\section{Lifetime of an evaporating droplet: a wrong isothermal estimate and its repair}
\label{app:drop}

A droplet evaporates at a rate set by the saturated vapor density at its own surface temperature. The attempt in Sec.~\ref{sec:wrong} is wrong: it takes that density at the temperature of the distant gas. For the model precursor droplet defined below, the attempt gives a lifetime of 54.5~$\mu$s, whereas the same transport laws combined with the heat balance give 180~$\mu$s.

\subsection{Premises and parameters}
\label{sec:premises}

A spherical droplet of a pure liquid, with radius $r$ and initial radius $r_0$, is at rest in an unbounded carrier gas. Far from the droplet the gas has temperature $T_\infty$, pressure $p$ and vapor number density $n_\infty$. The droplet has a uniform temperature $T_s$, and $\theta=T_\infty-T_s$ is called its cooling. The molecular flux $j$ at the surface is positive outward, and the heat flux $q$ is positive inward. The lifetime $\tau$ is the time in which the radius falls from $r_0$ to zero. The results hold under the following premises.

\begin{enumerate}
\item The vapor is ideal and dilute. It moves by Fick's law with diffusion coefficient $D$, and heat moves by Fourier's law with conductivity $K$. The model contains no convection, Stefan flow, thermal diffusion or radiation.
\item The density and temperature fields are steady at each radius. The droplet stores no sensible heat, so the heat that reaches it is spent on evaporation.
\item The continuum fields extend to the surface, where they take the values $n_b$ and $T_b$. They are joined to the liquid by Maxwellian one-way fluxes, with a mass accommodation coefficient $a$ and a thermal accommodation coefficient $a_T$.
\item The coefficients $D$ and $K$, the mean molecular speeds and the carrier density are constants, evaluated at $T_\infty$. The volume $v$ per molecule of the liquid and the latent heat $\ell$ per molecule are constants too.
\item The saturated vapor density is that over a flat surface, and surface energy is left out.
\end{enumerate}

For an ideal vapor and constant $\ell$, with the liquid volume dropped against that of the vapor, the Clausius--Clapeyron equation gives a saturation pressure proportional to $\exp(-\ell/k_BT)$. The saturated density is therefore
\begin{equation}
n_s(T)=n_0\,\frac{T_\infty}{T}\exp\left[-b\left(\frac{T_\infty}{T}-1\right)\right],
\qquad b=\frac{\ell}{k_BT_\infty},
\label{eq:ns}
\end{equation}
where $n_0=p_s/k_BT_\infty$ and $p_s$ is the saturation pressure at $T_\infty$. We require $0\le n_\infty<n_0$, so that the droplet evaporates, and $b>2+\sqrt2$, a condition used in Sec.~\ref{sec:mended}.

The setting is a vaporizer at $T_\infty=420$~K and $p=50$~kPa. It holds droplets of initial diameter $2r_0=1$~$\mu$m in a vapor-free carrier, $n_\infty=0$, of molecular mass $m_g=28$~amu. The precursor is a model liquid with assumed parameters: molecular mass $m=250$~amu, density $\rho=1000$~kg/m$^3$, molar latent heat 70~kJ/mol and $p_s=5$~kPa. Also assumed are $D=0.2$~cm$^2$/s, $K=0.035$~W/(m\,K), $a=0.8$, $a_T=0.8$, and two classical rotational degrees of freedom per carrier molecule. These inputs give $v=m/\rho=0.415$~nm$^3$, $n_0/N_A=1.43$~mol/m$^3$ and $b=20.0$. All numerical results below belong to this model.

\subsection{The attempt (wrong)}
\label{sec:wrong}

At distance $s$ from the center, the steady solution of the diffusion equation is $n(s)=n_\infty+(n_b-n_\infty)\,r/s$. Its gradient at $s=r$ gives
\begin{equation}
j=\frac{D}{r}\,(n_b-n_\infty).
\label{eq:fick}
\end{equation}
Vapor molecules strike the surface at the rate $n_bc/4$ per unit area, where $c=(8k_BT_\infty/\pi m)^{1/2}$ is their mean speed, and a fraction $a$ of them condenses. The liquid emits at the rate that would balance condensation from saturated vapor. The net flux is the Hertz--Knudsen expression
\begin{equation}
j=\frac{ac}{4}\,\bigl[n_s(T_s)-n_b\bigr].
\label{eq:hk}
\end{equation}
Solving Eqs.~\eqref{eq:fick} and \eqref{eq:hk} for the two density differences and adding them eliminates $n_b$:
\begin{equation}
j=\frac{\Delta n}{R_m},\qquad
R_m=\frac{r}{D}+\frac{4}{ac}=\frac{r+r_m}{D},\qquad
r_m=\frac{4D}{ac}.
\label{eq:Rm}
\end{equation}
Here $\Delta n=n_s(T_s)-n_\infty$ is the vapor density deficit. The diffusion resistance $r/D$ and the kinetic resistance $4/ac$ are in series, and they are equal at $r=r_m$.

Each departing molecule removes a volume $v$, so $dr/dt=-vj$. For a constant deficit, integration from $r_0$ to zero gives the isothermal lifetime
\begin{equation}
\tau_{\rm iso}(\Delta n)=\frac{1}{v\,\Delta n}\int_0^{r_0}R_m\,dr
=\frac{1}{v\,\Delta n}\left(\frac{r_0^2}{2D}+\frac{4r_0}{ac}\right).
\label{eq:iso}
\end{equation}
It is proportional to $r_0^2$ in the diffusion limit $r_0\gg r_m$ and to $r_0$ in the free-molecular limit $r_0\ll r_m$.

The attempt now argues that a small droplet in a heated vaporizer has the temperature of the gas, and writes
\begin{equation}
\Delta n=\Delta n_0\equiv n_s(T_\infty)-n_\infty
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
With $c=189$~m/s and $r_m=0.530$~$\mu$m, the diffusion term of Eq.~\eqref{eq:iso} contributes 17.5~$\mu$s and the kinetic term 37.0~$\mu$s. Their sum is
\begin{equation}
\tau_{\rm w}=\tau_{\rm iso}(\Delta n_0)=54.5~\mu\text{s}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection{The symptom}
\label{sec:symptom}

Equation~\eqref{eq:wrong} has the right dimensions and the right powers of $r_0$ in both limits. Neither check tests the value of $\Delta n$, which divides both terms alike. The fault shows in the energy balance: the droplet must receive the latent heat of every molecule that it loses.

The steady temperature field has the same $1/s$ form as the density field, so conduction delivers $q=K(T_\infty-T_b)/r$. At the surface, carrier molecules arrive at the rate $n_gc_g/4$ per unit area, with $n_g=p/k_BT_\infty$ and $c_g=(8k_BT_\infty/\pi m_g)^{1/2}$. In a Maxwellian flux at temperature $T$, each carries on average $2k_BT$ of translational energy and $k_BT$ of rotational energy. It gives up the fraction $a_T$ of the difference $3k_B(T_b-T_s)$, whence
\begin{equation}
q=h\,(T_b-T_s),\qquad h=\tfrac34\,a_T\,n_gc_gk_B .
\label{eq:h}
\end{equation}
Eliminating $T_b$ gives a second pair of resistances in series:
\begin{equation}
q=\frac{\theta}{R_h},\qquad
R_h=\frac{r}{K}+\frac1h=\frac{r+r_h}{K},\qquad
r_h=\frac{K}{h}.
\label{eq:Rh}
\end{equation}
In the setting, $h=40.3$~kW/(m$^2$\,K) and $r_h=0.869$~$\mu$m. By the second premise $q=\ell j$, that is,
\begin{equation}
\theta=\ell\,j\,R_h .
\label{eq:heat}
\end{equation}

The attempt violates this balance. Its flux $j_{\rm w}=\Delta n_0/R_m$ consumes a power $4\pi r_0^2\ell j_{\rm w}=6.11$~$\mu$W at the initial radius, while its premise $\theta=0$ lets no heat flow in. To draw that power from the gas, the droplet would have to be colder than the gas by
\begin{equation}
\theta_{\rm w}=\ell\,\Delta n_0\,\frac{R_h(r_0)}{R_m(r_0)}=76.1~\text{K}.
\label{eq:thw}
\end{equation}
At $T_\infty-\theta_{\rm w}$, Eq.~\eqref{eq:ns} gives a saturated density that is 1.4\% of the value from which $j_{\rm w}$ was computed. The flux thus requires a surface temperature at which the surface cannot emit it.

A second sign is that $\tau_{\rm w}$ contains neither $K$ nor $h$. Since $T_s>0$, Eq.~\eqref{eq:heat} implies $j<T_\infty/\ell R_h$, and hence
\begin{equation}
\tau>\frac{\ell}{vT_\infty}\left(\frac{r_0^2}{2K}+\frac{r_0}{h}\right).
\label{eq:floor}
\end{equation}
The right side grows without bound as $K$ or $h$ tends to zero. Equation~\eqref{eq:wrong} stays fixed in that limit, and so predicts that a thermally insulated droplet with no store of sensible heat evaporates as fast as one in contact with the gas.

\subsection{The faulty line}
\label{sec:fault}

The faulty line is Eq.~\eqref{eq:slip}. Equations~\eqref{eq:fick}--\eqref{eq:Rm} follow from the premises, and Eq.~\eqref{eq:iso} follows from them whenever the deficit is constant. The emission term in Eq.~\eqref{eq:hk}, however, belongs to the liquid and is fixed by $T_s$. The word ``isothermal'' in Eq.~\eqref{eq:iso} means that $T_s$ does not change with time. The attempt read it as $T_s=T_\infty$, which Eq.~\eqref{eq:heat} excludes for any positive flux.

The sensitivity to this substitution follows from the slope of Eq.~\eqref{eq:ns},
\begin{equation}
n_s'(T)=\frac{n_s(T)}{T}\left(\frac{\ell}{k_BT}-1\right),\qquad
n_0'\equiv n_s'(T_\infty)=\frac{(b-1)\,n_0}{T_\infty}.
\label{eq:slope}
\end{equation}
The saturated density initially falls by 4.53\% per kelvin of cooling. For $n_\infty=0$, the scale against which the cooling must be judged is therefore $n_0/n_0'=22.1$~K, which is smaller than $T_\infty$ by the factor $b-1$. The cooling demanded by Eq.~\eqref{eq:thw} is 3.45 times this scale.

\subsection{The mended derivation}
\label{sec:mended}

\paragraph{Surface temperature.}
We keep the cooling as an unknown and write $\Delta n(\theta)=n_s(T_\infty-\theta)-n_\infty$. Inserting Eq.~\eqref{eq:Rm} into Eq.~\eqref{eq:heat} and separating $\theta$ from $r$ gives
\begin{equation}
g(\theta)\equiv\frac{K\,\theta}{\ell D\,\Delta n(\theta)}=\frac{r+r_h}{r+r_m}.
\label{eq:balance}
\end{equation}
Because $b>1$, the slope $n_s'$ is positive at all temperatures up to $T_\infty$. The deficit therefore falls monotonically from $\Delta n_0$ at $\theta=0$ to zero at the dew point of the distant gas, which is $T_s=0$ when $n_\infty=0$. Over this interval $g$ rises monotonically from zero to infinity, so Eq.~\eqref{eq:balance} has one root $\theta(r)$ for each radius.

Three values of this root are needed: the diffusion limit $\theta_c$ for $r\to\infty$, the initial value $\theta_0$ at $r=r_0$, and the free-molecular limit $\theta_1$ at $r=0$. They obey
\begin{equation}
g(\theta_c)=1,\qquad
g(\theta_0)=\frac{r_0+r_h}{r_0+r_m},\qquad
g(\theta_1)=\frac{r_h}{r_m}.
\label{eq:three}
\end{equation}
If $r_h>r_m$, the right side of Eq.~\eqref{eq:balance} increases as the radius decreases, and the droplet cools further as it shrinks. If $r_h<r_m$, it warms. If $r_h=r_m$, the cooling stays at $\theta_c$ throughout, and the lifetime is Eq.~\eqref{eq:iso} with the constant deficit $\Delta n(\theta_c)$.

\paragraph{Lifetime.}
In general the deficit remains inside the integral of $dr/dt=-vj$:
\begin{equation}
\tau=\frac{1}{vD}\int_0^{r_0}\frac{r+r_m}{\Delta n(\theta(r))}\,dr .
\label{eq:tau}
\end{equation}
For $r_h\ne r_m$ the cooling can serve as the variable of integration. Equation~\eqref{eq:balance} gives
\begin{equation}
r+r_m=\frac{r_h-r_m}{g-1},\qquad
dr=-\frac{(r_h-r_m)\,g'}{(g-1)^2}\,d\theta ,
\label{eq:param}
\end{equation}
where the prime on $g$ denotes the derivative with respect to $\theta$. The limits $r=0$ and $r=r_0$ become $\theta_1$ and $\theta_0$, and exchanging them absorbs the minus sign:
\begin{equation}
\tau=\frac{(r_h-r_m)^2}{vD}\int_{\theta_0}^{\theta_1}
\frac{g'(\theta)\,d\theta}{[g(\theta)-1]^3\,\Delta n(\theta)},
\qquad
g'=g\left[\frac1\theta+\frac{n_s'(T_\infty-\theta)}{\Delta n(\theta)}\right].
\label{eq:quad}
\end{equation}
The integrand is an explicit function of $\theta$. For $r_h<r_m$ both $g-1$ and $\theta_1-\theta_0$ are negative, so the lifetime is positive in either case.

\paragraph{Error factor.}
At a given radius the attempt overstates the flux by the factor $\Phi=\Delta n_0/\Delta n(\theta)$, which exceeds one because $\theta>0$. Dividing Eq.~\eqref{eq:tau} by $\tau_{\rm w}$ gives
\begin{equation}
\frac{\tau}{\tau_{\rm w}}
=\frac{\int_0^{r_0}(r+r_m)\,\Phi\,dr}{\int_0^{r_0}(r+r_m)\,dr}.
\label{eq:mean}
\end{equation}
This is a mean of $\Phi$ with a positive weight, so $\tau>\tau_{\rm w}$. Let $\Phi_c$, $\Phi_0$ and $\Phi_1$ be the values of $\Phi$ at $\theta_c$, $\theta_0$ and $\theta_1$. Since $\theta(r)$ is monotonic, $\tau$ lies between $\Phi_0\tau_{\rm w}$ and $\Phi_1\tau_{\rm w}$. These two times are Eq.~\eqref{eq:iso} evaluated with the initial and the final deficit.

As $r_0\to0$ the mean tends to $\Phi_1$. As $r_0\to\infty$ the weight concentrates at large radii, and the mean tends to $\Phi_c$. The two limiting lifetimes are thus
\begin{equation}
\tau\simeq\frac{r_0^2}{2Dv\,\Delta n(\theta_c)}\quad(r_0\gg r_m,r_h),
\qquad
\tau\simeq\frac{4r_0}{acv\,\Delta n(\theta_1)}\quad(r_0\ll r_m,r_h).
\label{eq:limits}
\end{equation}
The powers of $r_0$ are those of the attempt, but each limit has its own surface temperature.

\paragraph{A closed upper bound.}
Differentiating Eq.~\eqref{eq:slope} once more gives
\begin{equation}
n_s''(T)=\frac{n_s(T)}{T^2}\,(\beta^2-4\beta+2),\qquad \beta=\frac{\ell}{k_BT}.
\label{eq:convex}
\end{equation}
For $T\le T_\infty$ we have $\beta\ge b>2+\sqrt2$, so $n_s$ is convex and lies above its tangent at $T_\infty$: $\Delta n(\theta)>\Delta n_0-n_0'\theta$. Substituting $\Delta n=jR_m$ and $\theta=\ell jR_h$ turns this into
\begin{equation}
j>\frac{\Delta n_0}{R_m+\ell n_0'R_h}.
\label{eq:jlin}
\end{equation}
Integration over the radius then yields $\tau<\tau_{\rm lin}$, with
\begin{equation}
\tau_{\rm lin}=\frac{1}{v\,\Delta n_0}\left[
\frac{r_0^2}{2}\left(\frac1D+\frac{\ell n_0'}{K}\right)
+r_0\left(\frac{4}{ac}+\frac{\ell n_0'}{h}\right)\right].
\label{eq:lin}
\end{equation}
If $n_s$ is replaced by its tangent, the inequalities become equalities. Thus $\tau_{\rm lin}$ is the lifetime of the linearized model, in which two thermal resistances are in series with the two mass resistances. Dividing by $\tau_{\rm w}$ gives
\begin{equation}
1<\frac{\tau}{\tau_{\rm w}}<1+\Lambda,\qquad
\Lambda=\frac{\ell Dn_0'}{K}\,\frac{r_0+2r_h}{r_0+2r_m}.
\label{eq:bound}
\end{equation}
The number $\Lambda$ is computed from the inputs without solving for $T_s$. The condition $\Lambda\ll1$ is sufficient for using the far-field temperature in Eq.~\eqref{eq:iso}.

\subsection{Size of the error in the vaporizer}
\label{sec:size}

The model has $r_h>r_m$, so the droplet cools as it shrinks. Table~\ref{tab:history} lists the roots of Eq.~\eqref{eq:balance} over its life. The initial cooling, 24.0~K, is smaller than the $\theta_{\rm w}$ of Eq.~\eqref{eq:thw}, because cooling reduces the flux and with it the demand for heat. It amounts to 5.7\% of the absolute temperature and lowers the surface vapor density by 68\%.

\begin{table}[ht]
\centering
\caption{Cooling, surface temperature and flux error factor of the model droplet of initial diameter 1~$\mu$m.}
\label{tab:history}
\begin{tabular}{cccc}
\hline
$r/r_0$ & $\theta$ (K) & $T_s$ (K) & $\Phi$ \\
\hline
1 & 24.0 & 396.0 & 3.17 \\
3/4 & 24.3 & 395.7 & 3.23 \\
1/2 & 24.8 & 395.2 & 3.31 \\
1/4 & 25.4 & 394.6 & 3.42 \\
0 & 26.3 & 393.7 & 3.57 \\
\hline
\end{tabular}
\end{table}

Evaluating Eq.~\eqref{eq:quad} gives the mended result
\begin{equation}
\tau=180~\mu\text{s},\qquad \frac{\tau}{\tau_{\rm w}}=3.31.
\label{eq:result}
\end{equation}
The attempt falls short of the lifetime by 70\%. Equation~\eqref{eq:iso} with the initial and final deficits brackets the result between 173 and 195~$\mu$s. The lower value needs a single root of Eq.~\eqref{eq:balance} and is 4.1\% below $\tau$. Most of the error therefore comes from the level of the surface temperature, and the smaller part from its drift.

The criterion of Eq.~\eqref{eq:bound} gives $\Lambda=3.73$. The linearized lifetime is $\tau_{\rm lin}=258$~$\mu$s, which exceeds $\tau$ by 43\% because the tangent understates the saturated density. With the other inputs fixed, $\Lambda$ is proportional to $p_s$. To guarantee $(\tau-\tau_{\rm w})/\tau_{\rm w}<0.1$ through Eq.~\eqref{eq:bound}, the saturation pressure would have to be lowered from 5~kPa to about 130~Pa.

Table~\ref{tab:size} repeats the calculation for a smaller and a larger droplet. The share of the diffusion term in $\tau_{\rm w}$ is $r_0/(r_0+2r_m)$, and it changes from a minor to a dominant part across the table. The error factor stays between the diffusion limit $\Phi_c=2.73$, where the cooling is 21.0~K, and the free-molecular limit $\Phi_1=3.57$. No choice of droplet size removes the error in this model, and smaller droplets make it larger.

The initial diameter $2r_0$ is varied in the figure, which shows $\tau/\tau_{\rm w}$ and its bounds at $T_\infty=420$~K and $p=50$~kPa, with all other inputs fixed. The ratio falls from $\Phi_1=3.57$ toward $\Phi_c=2.73$ as $r_0$ grows past $r_m$ and $r_h$, and it stays far above the value 1 that the attempt assumes. The lower bound $\Phi_0$ follows it closely and joins it in both limits, whereas the linearized bound $1+\Lambda$ lies well above it at every size.

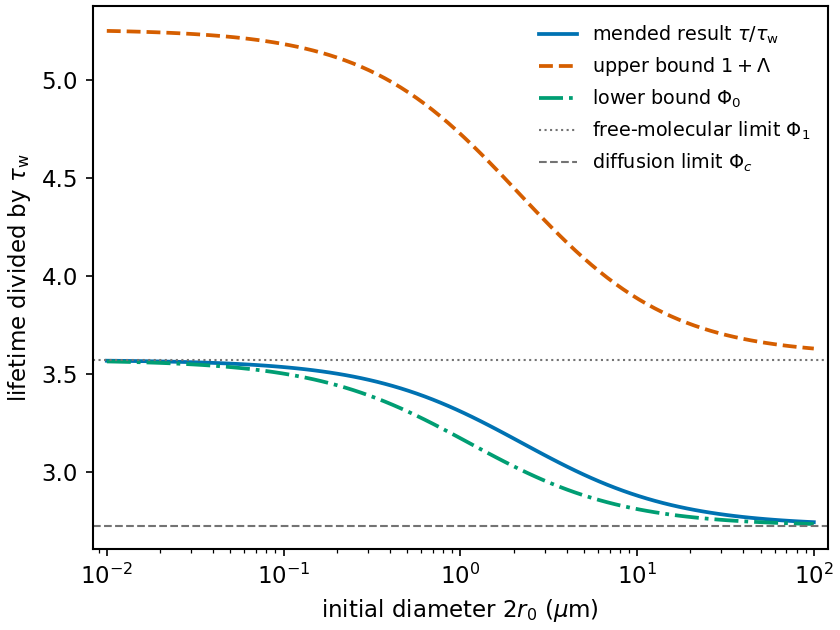

\begin{table}[ht]
\centering
\caption{Wrong and mended lifetimes in the model vaporizer.}
\label{tab:size}
\begin{tabular}{ccccc}
\hline
$2r_0$ ($\mu$m) & diffusion share & $\tau_{\rm w}$ (wrong) & $\tau$ & $\tau/\tau_{\rm w}$ \\
\hline
0.1 & 4.5\% & 3.88~$\mu$s & 13.7~$\mu$s & 3.54 \\
1 & 32\% & 54.5~$\mu$s & 180~$\mu$s & 3.31 \\
10 & 83\% & 2.12~ms & 6.10~ms & 2.88 \\
\hline
\end{tabular}
\end{table}

Finally, suppose that the residence time in the vaporizer is set equal to $\tau_{\rm w}$. The function $F(r)=r^2/2+r_mr$ obeys $dF/dt=-vD\,\Delta n$, and $F(r_0)=vD\,\Delta n_0\,\tau_{\rm w}$. The deficit never exceeds its initial value $\Delta n_0/\Phi_0$, so at the exit $F\ge F(r_0)(1-1/\Phi_0)$. The exit radius is therefore at least
\begin{equation}
r_*=\left[r_m^2+2F(r_0)\left(1-\frac{1}{\Phi_0}\right)\right]^{1/2}-r_m .
\label{eq:exit}
\end{equation}
For the droplet of initial diameter 1~$\mu$m, this gives $2r_*=0.746$~$\mu$m. At the moment when the attempt predicts complete evaporation, the fraction of the precursor that is still liquid has the lower bound $(r_*/r_0)^3=0.41$.